THE INVERSE-TIME PURGE TAIL FROM HETEROGENEOUS WALLS
Margin comments on three lines about ammonia leaving a chamber wall

Line A. The wall releases n_E k_B T_w/t molecules per area and time.
Line B. The chamber pressure is p(t) = B/t, with B = k_B T_g A n_E k_B T_w/S.
Line C. The purge time is t_p = B/p_tol.

Comment 1, on the premises

The ammonia feed stops at t = 0. The wall has area A and uniform temperature T_w. Its adsorption sites differ in desorption energy E. Their number per area and per unit energy is a constant n_E for E₁ < E < E₂ and zero outside, so the wall carries N = n_E (E₂ − E₁) sites per area. Every site is filled at t = 0. A site of energy E empties by first-order desorption with the rate constant

k(E) = ν exp(−E/(k_B T_w)),

where ν is the same for all sites. Molecules do not hop between sites, and a desorbed molecule does not return to the wall.

The gas is ideal and well mixed, with volume V and temperature T_g. The pump removes the volume S per unit time, measured at chamber conditions. The symbol p means the partial pressure of ammonia, so a purge gas may be present.

Comment 2, on line A: where the factor 1/t comes from

A site of energy E is still filled at time t with probability exp(−kt), and it then empties at the rate k. The release per area and time is therefore

r(t) = n_E ∫ k(E) exp(−k(E) t) dE, from E₁ to E₂.

Change the variable from E to k. From ln k = ln ν − E/(k_B T_w) follows dE = −k_B T_w dk/k. The factor 1/k cancels the k in the integrand, and the minus sign exchanges the limits. With k₁ = k(E₁), the fastest rate, and k₂ = k(E₂), the slowest,

r(t) = n_E k_B T_w ∫ exp(−kt) dk, from k₂ to k₁
     = n_E k_B T_w [exp(−k₂t) − exp(−k₁t)]/t.     (1)

This holds at every t > 0 under the premises. The bracket differs from 1 by at most k₂t + exp(−k₁t). Hence, when

1/k₁ ≪ t ≪ 1/k₂,     (2)

the release is r(t) = C/t with C = n_E k_B T_w. This is line A, and (2) is the meaning of "within the active energy window".

At t → 0 equation (1) gives r = C (k₁ − k₂), which is finite. The divergence of C/t at t = 0 thus lies outside the range (2).

Comment 3, on line A: which sites are emptying

Define the energy E* whose rate constant equals 1/t:

E*(t) = k_B T_w ln(νt).

Measure energies from it by x = (E − E*)/(k_B T_w). Then kt = exp(−x), and the release becomes

r(t) = (C/t) ∫ g(x) dx,  g(x) = exp(−x − exp(−x)).

Since g is the derivative of exp(−exp(−x)), its integral over all x is 1. Its derivative is g(x)(exp(−x) − 1), so its maximum is at x = 0, that is at E = E*. The part of the release that comes from energies between E* − 2k_B T_w and E* + 4k_B T_w is exp(−exp(−4)) − exp(−exp(2)), or 98.1 percent.

The picture is a front that moves up the energy axis at the speed dE*/dt = k_B T_w/t. It sweeps n_E sites per unit energy, so it releases n_E dE*/dt = C/t. The front slows down because equal steps in energy multiply the waiting time by equal factors.

Comment 4, on line A: if the site density has a slope

Let the density vary linearly, n_E(E) = n_E(E*) + n′ (E − E*), and let E* lie many k_B T_w from both edges, so that the limits on x may be extended to ±∞. The slope then contributes the mean of x. With w = exp(−x),

∫ x g(x) dx = −∫ ln w exp(−w) dw, from w = 0 to ∞, = γ,

where γ is Euler's constant, 0.577. Therefore

r(t) = (k_B T_w/t) n_E(E* + γ k_B T_w).

The tail reads the density slightly above E*. A density that changes with energy makes the product t·r(t) drift with ln t, and a uniform density keeps it constant. The remaining comments return to the uniform density.

Comment 5, on line B: the gas balance

The chamber holds pV/(k_B T_g) molecules. The wall adds A r(t) per unit time, and the pump removes S p/(k_B T_g). Multiplying the balance by k_B T_g gives

V dp/dt = k_B T_g A r(t) − S p.

Let τ = V/S be the residence time and p₀ the pressure at t = 0. Multiplying by exp(t/τ)/V turns the left side and the pump term into the derivative of p exp(t/τ). Integration from 0 to t yields

p(t) = p₀ exp(−t/τ) + (k_B T_g A/V) ∫ r(t′) exp(−(t − t′)/τ) dt′, from 0 to t.     (3)

The pressure is thus a weighted memory of the release over roughly the last τ. Line B replaces this memory by the present value r(t). The next comment gives the conditions for that step.

Comment 6, on line B: why τ ≪ t needs a closer look

Inserting C/t′ into (3) down to t′ = 0 would give a divergent integral. The cure is to split the integral at t′ = t/2.

Early half, t′ < t/2. The weight is at most exp(−t/(2τ)), and the total release cannot exceed N per area. Compared with B/t, this half contributes at most

[(E₂ − E₁)/(k_B T_w)] (t/τ) exp(−t/(2τ)).     (4)

Recent half, t′ > t/2. Here r(t′) = C/t′ up to a relative error of at most k₂t + exp(−k₁t/2). Put t′ = t − τu and ε = τ/t. Because dt′ = −τ du and τ/V = 1/S, this half equals

(B/t) ∫ exp(−u)/(1 − εu) du, from u = 0 to 1/(2ε).

In this range εu ≤ 1/2, so 1/(1 − εu) = 1 + εu + ρ with 0 ≤ ρ ≤ 2ε²u². The integrals of exp(−u), u exp(−u) and u² exp(−u) from 0 to ∞ are 1, 1 and 2. Cutting the first two at u = 1/(2ε) removes (3/2 + ε) exp(−1/(2ε)). The result is

p(t) = (B/t) [1 + τ/t + terms of order (τ/t)²],     (5)

apart from the exponentially small pieces and the window error. Line B is the leading term.

The conditions are therefore three: the window (2), τ ≪ t, and a gas charge that has been pumped away, p₀ exp(−t/τ) ≪ B/t. The third does not follow from the second for arbitrary p₀. It requires t to exceed τ ln(p₀t/B) by several τ.

Comment 7, on line C: power law against logarithm

Setting p(t_p) = p_tol in line B gives

t_p = B/p_tol = k_B T_g A n_E k_B T_w/(S p_tol).

A tolerance ten times lower requires a purge ten times longer, as long as t_p stays inside the conditions of comment 6. With the correction in (5), the equation p_tol = (B/t)(1 + τ/t) has the solution t = B/p_tol + τ to first order in τ. The chamber delays the tail by one residence time.

For comparison, let all N sites have one energy and one rate constant k, with kτ < 1. Equation (3) with r = N k exp(−kt) then gives the wall contribution

p(t) = (k_B T_g A N k/S) [exp(−kt) − exp(−t/τ)]/(1 − kτ).

Once exp(−t/τ) has become small beside exp(−kt), and the initial gas has gone, the pressure falls as exp(−kt). A tenfold lower tolerance then adds the fixed time ln 10/k. The logarithm belongs to a single rate, and the power law comes from rates spread evenly in ln k.

Comment 8, on line C: a met tolerance is not an empty wall

The number of molecules left per area is n_E ∫ exp(−kt) dE. In the variable x this is C ∫ exp(−exp(−x)) dx. Integrate by parts, using that the derivative of exp(−exp(−x)) is g(x). Under condition (2) the lower boundary term vanishes, the upper one is (E₂ − E*)/(k_B T_w), and the remaining integral is γ. Hence

N_left = n_E (E₂ − E* − γ k_B T_w).     (6)

N_left falls linearly in ln t while the pressure falls as 1/t.

Comment 9, on T_w in the numerator

With T_g, n_E and t fixed, and within the window, a hotter wall gives a higher tail pressure, in proportion to T_w. The front in comment 3 moves faster and releases more per unit time. Heating also shortens 1/k₂ = exp(E₂/(k_B T_w))/ν. Once t is well beyond 1/k₂, equation (1) contains the factor exp(−k₂t), and the release ends exponentially. While t_p stays inside the conditions of comment 6, t_p = B/p_tol is proportional to T_w, so heating lengthens the purge. Heating shortens the purge if it brings the end of the window so far forward that the exponential ending meets the tolerance before the purge time of the cooler wall.

Comment 10, on "without readsorption"

Let a molecule that strikes the wall stick with probability s. A Maxwellian gas of molecular mass m sends p v̄/(4k_B T_g) molecules per area and time to the wall, with v̄ = √(8k_B T_g/(πm)). The ratio of the flow taken back by the wall to the flow pumped away is

(s A p v̄/(4k_B T_g))/(S p/(k_B T_g)) = s A v̄/(4S).     (7)

The pressure cancels, so a longer purge at constant s does not make this ratio smaller. Lines A to C have s = 0 as their premise.

Comment 11, a numerical illustration: ammonia on a quartz wall

A salt-forming etch step has ended, and ammonia leaves a quartz wall of area 1 m² at T_w = 298 K. The gas is at T_g = 298 K, the volume is 0.02 m³, the pumping speed is 0.1 m³/s, and the ammonia pressure at t = 0 is 10 Pa. The tolerance is p_tol = 0.001 Pa.

The wall is modelled as a basal face of α-quartz with one assumed adsorption site per surface cell. The lattice constant is a = 4.9137 Å (compiled value at 298 K, Sutter 2016). The cell is a rhombus of side a and angle 120°, with area (√3/2)a², so

N = 2/(√3 a²) = 4.78 nm⁻².

The assumed energies run from E₁ = 0.5 eV to E₂ = 1.1 eV, and the assumed prefactor is ν = 10¹³ s⁻¹. This gives n_E = 7.97 eV⁻¹ nm⁻². The times below are results of this model.

Tail constant: B = 0.00842 Pa s.
Purge time from line C: t_p = B/p_tol = 8.42 s.
Residence time: τ = 0.200 s.
Purge time with the delay of comment 7: t_p + τ = 8.62 s.

The conditions are met. At t_p the window gives k₁t_p = 2.9 × 10⁵ and k₂t_p = 2.1 × 10⁻⁵, the bound (4) is 7.1 × 10⁻⁷, and the initial gas has fallen to 5.2 × 10⁻¹⁸ Pa. Evaluating (3) with the full release (1) at t_p + τ gives 0.001001 Pa, in agreement with the tolerance.

When does the chamber pressure begin to follow line B? The plot compares (3), evaluated with the full release (1), with B/t for T_w = 298 K, T_g = 298 K, p₀ = 10 Pa and τ = 0.200 s. The full pressure first drops steeply as the initial gas is pumped away, then bends onto the B/t line before it reaches p_tol, and on this tail a tenfold lower tolerance is met about ten times later.

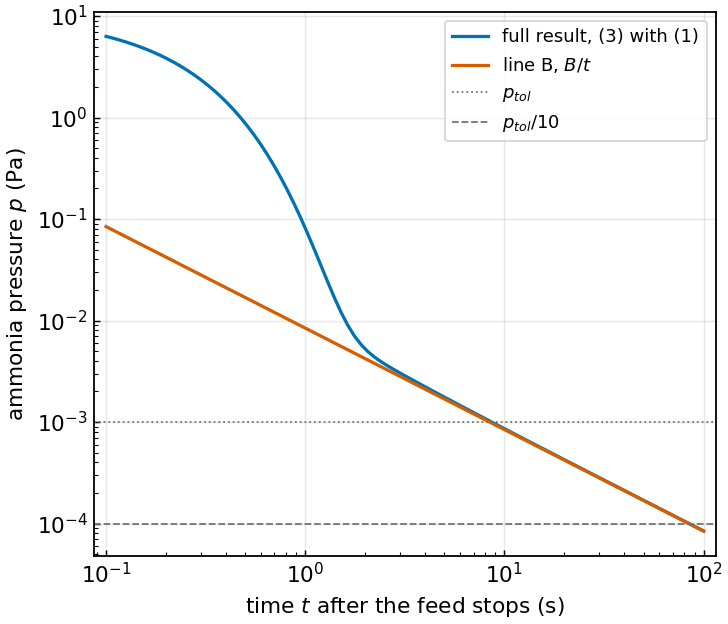

Without the wall, the initial gas would reach the tolerance after τ ln(p₀/p_tol) = 1.84 s. Lowering the tolerance tenfold would add τ ln 10 = 0.461 s to that time. With the wall, it raises B/p_tol from 8.42 s to 84.2 s.

At t_p the front stands at E* = 0.823 eV, and by (6) the wall still holds 43.6 percent of its initial ammonia. For the molecular mass 17.03 amu, equation (7) reaches one hundredth at s = 6.6 × 10⁻⁶. The illustration has s = 0, so the purge time of 8.42 s belongs to a wall that takes no ammonia back.